**Student:** For a path of period $L$, with $N$ site energies $E_j$ and $N$ saddle energies $S_j$ per period, you gave

$$D=\frac{\nu L^2}{\left(\sum_j e^{-E_j/k_BT}\right)\left(\sum_j e^{S_j/k_BT}\right)},$$

with both sums over one period. I can shuffle the sites without changing this. How can Cu cross thick Si and Ge layers just as it crosses finely interleaved ones?

**Lecturer:** The formula assumes that the concentration profile varies slowly over a period. We will drop that premise and keep the others: an infinite path, uniform temperature, no applied force, and dilute atoms making independent, memoryless jumps between neighbouring sites. Saddle $j$ lies between sites $j$ and $j+1$. An atom leaving either site, of energy $E$, crosses it at the rate $\nu e^{-(S_j-E)/k_BT}$, with a common attempt frequency $\nu$.

Put $w_j=e^{-E_j/k_BT}$ and $r_j=e^{S_j/k_BT}/\nu$, and write the occupation of site $j$ as $w_ju_j$. The net current over saddle $j$ and the balance of site $j$ are

$$J_j=\frac{u_j-u_{j+1}}{r_j},\qquad w_j\frac{du_j}{dt}=J_{j-1}-J_j .$$

**Student:** Nothing there needs a slow profile.

**Lecturer:** Not yet. For a mode decaying as $e^{-\lambda t}$, these equations become

$$\begin{pmatrix}u_{j+1}\\J_j\end{pmatrix}=\begin{pmatrix}1&-r_j\\0&1\end{pmatrix}\begin{pmatrix}1&0\\\lambda w_j&1\end{pmatrix}\begin{pmatrix}u_j\\J_{j-1}\end{pmatrix}.$$

The product $M$ of these matrices over one period has determinant 1. A mode of wave number $q$ gains a factor $e^{\mathrm{i}qL}$ per period, so $M$ has eigenvalues $e^{\pm\mathrm{i}qL}$ and trace $2\cos qL$.

Each factor is the identity plus one off-diagonal entry. To contribute to the trace, such entries must alternate between sites and saddles around the period. Order $\lambda$ takes any site and any saddle. Order $\lambda^2$ takes two sites and one saddle from each of the two stretches between them. Define

$$W=\sum_j w_j,\quad R=\sum_j r_j,\quad p_j=\frac{w_j}{W},\quad \rho_j=\frac1R\sum_{l=1}^{j-1}r_l,$$

and $\rho_{jk}=|\rho_j-\rho_k|$. With $x=\lambda WR$,

$$2\cos qL=2-x+Ax^2+O(x^3),\qquad A=\sum_{j<k}p_jp_k\,\rho_{jk}(1-\rho_{jk}).$$

Follow the root that vanishes with $q$. Here the assumption enters: for $qL\ll1$ we drop $Ax^2$ and replace the left side by $2-(qL)^2$. Then $\lambda=q^2L^2/(WR)=Dq^2$, the decay law of the diffusion equation with the $D$ you quoted.

**Student:** And if I keep the next terms?

**Lecturer:** Then $(qL)^2-(qL)^4/12=x-Ax^2$. Inserting $x\approx(qL)^2$ in the last term gives

$$\boxed{\frac{\lambda}{q^2}=D\left[1-b\,(qL)^2+O\big((qL)^4\big)\right],\qquad b=\frac1{12}-A.}$$

The order of the sites, absent from $D$, appears in $b$ through $\rho_{jk}$.

**Student:** But $b$ is a difference. Couldn't it take either sign, or grow without limit for deep wells?

**Lecturer:** Neither. Since $0\le\rho_{jk}\le1$, we have $A\ge0$ and $b\le1/12$. For the lower bound, use $\sum_jp_j=1$ and the Fourier series $\rho^2-\rho+\tfrac16=\sum_{n\ge1}\cos(2\pi n\rho)/(\pi n)^2$, valid for $0\le\rho\le1$:

$$b=\frac12\sum_{j,k}p_jp_k\left(\rho_{jk}^2-\rho_{jk}+\frac16\right)=\sum_{n\ge1}\frac{\left|\sum_jp_je^{2\pi\mathrm{i}n\rho_j}\right|^2}{2\pi^2n^2}\ge0 .$$

The first correction therefore slows the decay, by a fraction of at most $(qL)^2/12$.

**Student:** A uniform chain of spacing $a=L/N$ has $\lambda=2D(1-\cos qa)/a^2$, so $b=1/(12N^2)$. Why shouldn't many sites per period suppress $b$ in a superlattice too?

**Lecturer:** Take $m$ identical Ge sites followed by $m$ identical Si sites, and assign each saddle to the layer of the site on its left. Let $P$ be the Ge layer's share of $W$, and $Q$ its share of $R$. Then $p_j$ is $P/m$ or $(1-P)/m$, and $\rho_j$ advances in steps of $Q/m$ or $(1-Q)/m$. The sums in $A$ are sums of polynomials, and give

$$b=\frac{(P-Q)^2}{12}+\frac{1-(P-Q)^2-12P(1-P)Q(1-Q)}{12m^2}.$$

Your uniform chain is $P=Q=1/2$. Otherwise, whenever $P\ne Q$, the first term survives however thick the layers are. It approaches $1/12$ when the atoms sit in one layer and the high saddles lie in the other.

**Student:** How large is that for Cu?

**Lecturer:** Take a model with these assumed parameters: $m$ = 10, site spacing 0.25 nm and $\nu$ = 1.0 × 10¹³ s⁻¹. Measured from a Si site, the assumed energies are −0.10 eV for Ge sites, 0.20 eV for Ge saddles and 0.25 eV for Si saddles. The results belong to this model, not to the real materials.

With $L$ = 5.0 nm and $T$ = 400 K, we get $D$ = 7.47 × 10⁻⁷ cm²/s, $P$ = 0.948, $Q$ = 0.190 and $b$ = 0.0482. The table compares the first correction with the full reduction $1-\lambda/(Dq^2)$, found by diagonalising the $N$ rate equations at each $q$.

| Wavelength $2\pi/q$ (nm) | $b(qL)^2$ (%) | Full reduction (%) |
|---|---|---|
| 100 | 0.475 | 0.476 |
| 50 | 1.90 | 1.92 |
| 20 | 11.9 | 12.5 |

Now shuffle so that Si and Ge sites alternate, each keeping its saddle. This leaves $D$, $P$ and $Q$ unchanged. Our formula applies with one site per layer and period $L/m$; referred to the original $L$, the coefficient becomes 7.57 × 10⁻⁴, smaller by a factor of 64.

The plot below shows the reduction $1-\lambda/(Dq^2)$ against wavelength for both arrangements, at $T$ = 400 K and with the same $L$ = 5.0 nm and $D$. For the layered path, $b(qL)^2$ follows the full result closely down to a few periods and lies within a factor of two of the bound $(qL)^2/12$. The alternating path stays far below, but both reductions fall as the inverse square of the wavelength, so a slowly varying profile hardly distinguishes the two.

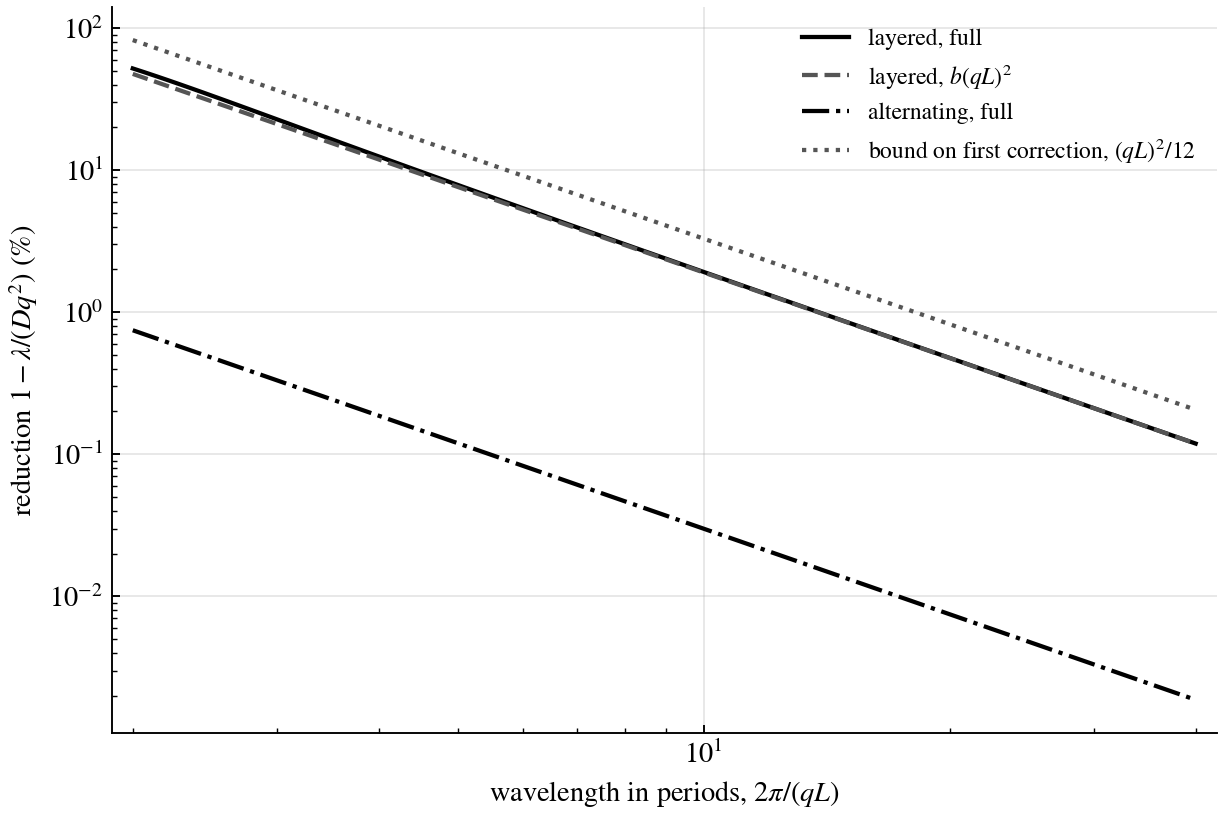

**Student:** A drive-in has a duration, though, not a wavelength.

**Lecturer:** The duration selects one. To leading order, the mode that has decayed by a factor $e$ at time $t$ has $q^2=1/(Dt)$, so the first correction lowers its rate by the fraction $bL^2/(Dt)$. For the layered model this falls to one per cent at $t$ = 1.6 × 10⁻⁶ s, when the diffusion length $\sqrt{Dt}$ is 11 nm. After 1 s it is a fraction 1.6 × 10⁻⁸.